# Worst-case voltage sharing in a series string

A string of $n$ identical-type transistors blocks a total voltage $V_s$ larger than one transistor may carry. The devices differ slightly, so they do not share $V_s$ equally. This guide derives the largest balancing resistor and the smallest balancing capacitor that keep every device at or below its limit $V_d$. Cover the text after each **Predict** and write down your answer before reading on.

## 1. Circuit and premises

Each device, with its own resistor $R$ and its own capacitor $C$ in parallel, forms a *cell*. The $n$ cells are in series. Voltages and currents are positive in the direction of blocking. The premises are:

1. All resistors are equal, and all capacitors are equal and linear.
2. No current leaves the string between cells, so the same current $i$ passes through every cell.
3. The voltages satisfy $V_d < V_s < nV_d$, with $n\ge 2$. One device cannot carry the bus voltage alone, but $n$ devices sharing equally can.
4. In the steady off-state, device $k$ carries a leakage current $I_k$. All leakage currents lie in a band of width $\Delta I>0$, so $|I_k-I_m|\le\Delta I$ for every pair.

The equal share is $V_s/n$. The difference $V_d-V_s/n$ is the room available for imbalance. Multiplied by $n$ it becomes

$$nV_d-V_s ,$$

which is positive by premise 3. This quantity appears in both design rules.

## 2. The steady off-state

When all voltages are constant, no current flows in the capacitors. The string current divides between the device and its resistor:

$$i = I_k+\frac{V_k}{R},\qquad k=1,\dots,n. \tag{1}$$

**Predict.** Which device takes the highest voltage: the one with the most leakage or the one with the least?

Solve (1) for the voltage:

$$V_k=R\,(i-I_k).$$

Since $i$ is common to all cells, the device with the *least* leakage takes the highest voltage. Its resistor must carry the current that the device itself does not.

The string current is still unknown. It drops out when two cells are subtracted. Let device 1 be any chosen device:

$$V_1-V_k=R\,(I_k-I_1)\le R\,\Delta I . \tag{2}$$

**Predict.** Inequality (2) compares device 1 with one other device. How can it be turned into a statement about $V_1$ and the known total $V_s$?

Add (2) over all $k$. The term $k=1$ is zero on the left, so $n-1$ terms contribute to the bound on the right. On the left, $V_1$ occurs $n$ times and the voltages $V_k$ add up to $V_s$:

$$nV_1-V_s\le (n-1)R\,\Delta I .$$

Division by $n$ gives

$$V_1\le \frac{V_s}{n}+\frac{n-1}{n}\,R\,\Delta I . \tag{3}$$

The excess over the equal share is not the full $R\,\Delta I$. When device 1 rises, the others fall, and $R\,\Delta I$ is the distance between them. Device 1 accounts for the fraction $(n-1)/n$ of that distance.

## 3. The resistor rule

The right side of (3) stays at or below $V_d$ when

$$(n-1)R\,\Delta I\le nV_d-V_s,$$

that is, when

$$\boxed{R\le R_{\max}=\frac{nV_d-V_s}{(n-1)\,\Delta I}} \tag{4}$$

Device 1 was any device, so (4) protects all of them.

**Predict.** Could a cleverer argument permit a larger resistor for the same leakage band? Look for a set of leakage currents that turns every inequality into an equality.

Inequality (2) becomes an equality for every $k\ne1$ if device 1 sits at the bottom of the band and all the others at the top. Then

$$V_1=\frac{V_s}{n}+\frac{n-1}{n}R\,\Delta I,\qquad V_{k\ne1}=\frac{V_s}{n}-\frac{R\,\Delta I}{n}. \tag{5}$$

The sum is $V_s$, as required. At $R=R_{\max}$ the voltages are

$$V_1=V_d,\qquad V_{k\ne 1}=\frac{V_s-V_d}{n-1}, \tag{6}$$

and the second value is positive because $V_s>V_d$.

Now suppose $R>R_{\max}$, and let the leakage currents take any values in the band, independent of voltage. Choose a difference $\delta\le\Delta I$ between device 1 and the rest such that

$$\frac{nV_d-V_s}{n-1}<R\,\delta<V_s .$$

Such a $\delta$ exists. The left limit is below $V_s$, because $nV_d-V_s<(n-1)V_s$ is the same statement as $V_d<V_s$. The left limit is also below $R\,\Delta I$, because $R>R_{\max}$. With $\delta$ in place of $\Delta I$ in (5), all voltages are positive and $V_1>V_d$. A larger resistor therefore fails for some permitted set of devices, and (4) cannot be relaxed without more knowledge of the leakage currents.

## 4. Turn-off

During turn-off the voltages rise from zero and the capacitors carry current. The relevant quantity is now the charge that has passed since the start of the transition. Further premises are:

5. At the start, $V_k=0$ in every cell.
6. Up to time $t$, a charge $Q_k(t)$ passes through cell $k$ by every path other than the capacitor $C$. This includes the channel, the device's leakage and the resistor. At each instant of the transition, $|Q_k-Q_m|\le\Delta Q$ for every pair, with $\Delta Q>0$.
7. The string voltage $V(t)=\sum_k V_k(t)$ does not exceed $V_s$ and reaches $V_s$ at the end of the transition.

**Predict.** Equation (1) expressed that all cells carry the same current. What is the corresponding equation for charge?

Integrate the common string current from the start to time $t$. The result $Q(t)$ is the same for every cell, and it divides between the capacitor and the other paths:

$$Q=Q_k+C\,V_k . \tag{7}$$

Compare this with (1). The charge $Q_k$ stands where $I_k$ stood, and $C$ stands where $1/R$ stood.

**Predict.** Use this correspondence to write down the capacitor rule. Which way does the inequality point?

The steps are the same. Subtract two cells:

$$V_1-V_k=\frac{Q_k-Q_1}{C}\le\frac{\Delta Q}{C}.$$

Add over all $k$, where the voltages $V_k$ now add up to $V(t)$:

$$nV_1-V(t)\le\frac{(n-1)\,\Delta Q}{C}.$$

Since $V(t)\le V_s$, it follows that

$$V_1(t)\le\frac{V_s}{n}+\frac{n-1}{n}\,\frac{\Delta Q}{C} \tag{8}$$

throughout the transition. The right side is at or below $V_d$ when

$$\boxed{C\ge C_{\min}=\frac{(n-1)\,\Delta Q}{nV_d-V_s}} \tag{9}$$

The inequality is reversed relative to (4) because $C$ took the place of $1/R$.

Equality in (8) is reached at the end of the transition if device 1 has passed the charge $\Delta Q$ less than each of the others. At $C=C_{\min}$ the voltages are then again those of (6). For $C<C_{\min}$, and if all charges within the spread are permitted, the argument of Section 3 with $\delta/C$ in place of $R\,\delta$ yields a set of devices with $V_1>V_d$.

### Where a charge spread comes from

Let the string carry a constant current $I_L$ during turn-off. Let each channel be an ideal switch that opens at its own time $t_k$, and let no other path beside $C$ carry charge.

**Predict.** Which device is endangered: the first to open or the last?

Until $t_k$ the channel carries the whole current, and afterwards it carries none. With time counted from the first opening,

$$Q_k(t)=I_L\min(t,t_k).$$

The first device to open has passed the least charge, so it takes the highest voltage. If the opening times lie within an interval $\Delta t$, the charges differ by at most

$$\Delta Q=I_L\,\Delta t . \tag{10}$$

## 5. Leakage and stored charge that depend on voltage

So far the spread had to cover the currents and charges at the actual, unequal voltages. Suppose instead that each leakage current consists of an individual part and a common function of voltage,

$$I_k=j_k+g(V_k),$$

where $g$ never decreases with voltage and the $j_k$ lie in a band of width $\Delta I$.

**Predict.** Does the common part $g$ make the imbalance worse than the spread of the $j_k$ alone would?

Insert this form into (1) and subtract two cells:

$$V_1-V_k=R\,(j_k-j_1)-R\,[\,g(V_1)-g(V_k)\,].$$

There are two cases. If $V_k\ge V_1$, the left side is zero or negative, and so it is below $R\,\Delta I$. If $V_k<V_1$, the bracket is zero or positive, and removing it can only raise the right side. In both cases

$$V_1-V_k\le R\,\Delta I .$$

This is (2) again, and (4) follows with $\Delta I$ taken as the spread of the individual parts. The common part does not worsen the bound, because $g$ is never smaller in the device at the higher voltage.

The same proof covers turn-off. Write $Q_k=q_k+G(V_k)$, where $G$ is a common stored charge that never decreases with voltage, such as the charge of identical output capacitances. Rule (9) then remains sufficient with $\Delta Q$ taken as the spread of the $q_k$.

## 6. From the turn-off values to the steady values

The two rules protect two different situations. The voltages at the end of turn-off are set by charges, and the later steady voltages by leakage currents.

**Predict.** Could a device exceed $V_d$ on the way from one to the other, although both end points are safe?

Let the bus hold $V_s$ constant after turn-off, let each $I_k$ be constant in time and independent of voltage, and let $C$ be the total capacitance of a cell. All three paths now carry current:

$$i=C\frac{dV_k}{dt}+\frac{V_k}{R}+I_k . \tag{11}$$

Add (11) over all cells. The derivatives add up to zero because $V_s$ is constant, so

$$i=\frac{V_s}{nR}+\bar I,\qquad \bar I=\frac1n\sum_k I_k .$$

The string current is constant. Put it back into (11):

$$C\frac{dV_k}{dt}=-\frac{V_k-V_k^{\infty}}{R},\qquad V_k^{\infty}=\frac{V_s}{n}+R\,(\bar I-I_k).$$

Here $V_k^{\infty}$ is the steady voltage of Section 2. With $V_k^0$ for the voltage at the end of turn-off, and time counted from there, the solution is

$$V_k(t)=V_k^0\,e^{-t/RC}+V_k^{\infty}\left(1-e^{-t/RC}\right). \tag{12}$$

The two weights are not negative and add up to one, so $V_k(t)$ lies between its end points. If both are at or below $V_d$, so is every value between them. Under these premises, rules (4) and (9) together protect the whole sequence.

If both components are chosen at their limits, the time constant follows from the two spreads alone:

$$R_{\max}C_{\min}=\frac{\Delta Q}{\Delta I}. \tag{13}$$

## 7. The price of balancing

**Predict.** What happens to the resistor power as the bus voltage approaches $nV_d$?

In the worst case at the limits, the voltages are those of (6). The sum of their squares is

$$S=V_d^2+\frac{(V_s-V_d)^2}{n-1}.$$

The resistors together dissipate

$$P=\frac{S}{R_{\max}}=\frac{(n-1)\,\Delta I\,S}{nV_d-V_s}, \tag{14}$$

and the capacitors together store

$$E=\frac12\,C_{\min}S=\frac{(n-1)\,\Delta Q\,S}{2\,(nV_d-V_s)}. \tag{15}$$

Both expressions grow without limit as $V_s\to nV_d$, because $S$ tends to $nV_d^2$ while the denominator vanishes. If each capacitor is discharged to zero through its own channel at the next turn-on, with no string current during the discharge, the energy $E$ becomes heat in the channels.

## 8. Illustration: three SiC MOSFETs on one bus

Three SiC MOSFETs with a limit of $V_d=$ 1200 V each block a bus of $V_s=$ 2400 V. The equal share is 800.0 V, and $nV_d-V_s$ is 1200 V.

The spreads belong to a model string. Its leakage spread is assumed to be $\Delta I=$ 0.1 mA. Its turn-off current is assumed to be $I_L=$ 20 A, and the opening times are assumed to lie within $\Delta t=$ 20 ns. Leakage is independent of voltage, and $C$ is the total capacitance of a cell. During the short turn-off transition, leakage and resistor currents are set to zero.

**Resistor.** Rule (4) with $n=3$ gives

$$R_{\max}=\frac{3V_d-V_s}{2\,\Delta I},$$

which is 6 MΩ.

**Capacitor.** Equation (10) gives a charge spread of 400 nC. Rule (9) then gives

$$C_{\min}=\frac{2\,\Delta Q}{3V_d-V_s},$$

which is 0.667 nF.

**Predict.** Let one device open first and the other two open together, later by $\Delta t$. Follow the three voltages with $C=C_{\min}$. Where do they end?

A cell whose channel is open charges at the rate $I_L/C_{\min}$, which is 30 V/ns. The first cell rises alone for 20 ns and reaches 600 V. Then all three rise at the same rate until their sum equals the bus voltage, 40 ns after the first opening. The first device ends at 1200 V, exactly its limit, and the other two end at 600 V each. These are the values of (6).

**Relaxation.** Suppose that one of the two late devices has the lowest leakage, and that the other two devices have leakage currents higher by $\Delta I$. With $R=R_{\max}$, the early device falls from 1200 V towards 600 V, while the low-leakage device rises from 600 V towards 1200 V. The third stays at 600 V. By (13) the time constant is 4 ms. By (12) the two changing voltages meet when $e^{-t/RC}=1/2$, which is 2.77 ms after turn-off, at 900 V. Neither exceeds the limit.

**Price.** In the steady worst case the three resistors dissipate 0.360 W together, by (14). The three capacitors store 0.720 mJ together, by (15).

$V_s$ is varied in the plot of the worst-case resistor power (14), with three devices, $V_d=$ 1200 V and $\Delta I=$ 0.1 mA held fixed and $R=R_{\max}$ recalculated for each bus voltage. The power rises throughout, and most steeply as the bus voltage approaches $3V_d=$ 3600 V, where the room for imbalance vanishes.

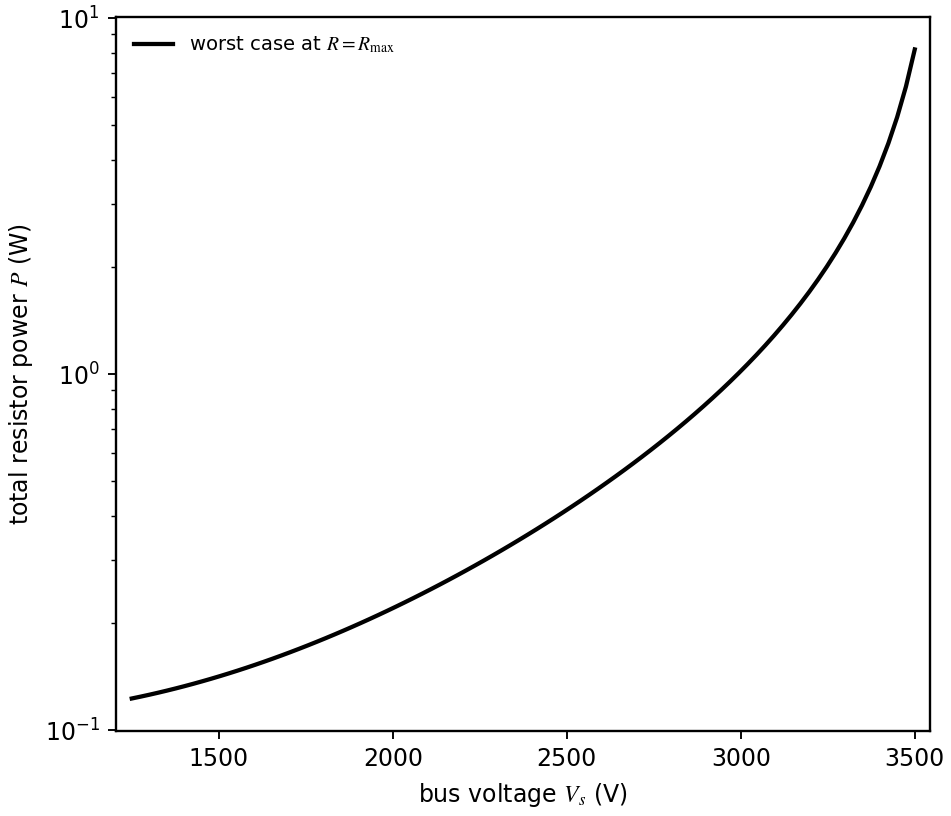

For this model string, the design is therefore a resistor of at most 6 MΩ and a capacitor of at least 0.667 nF across each MOSFET.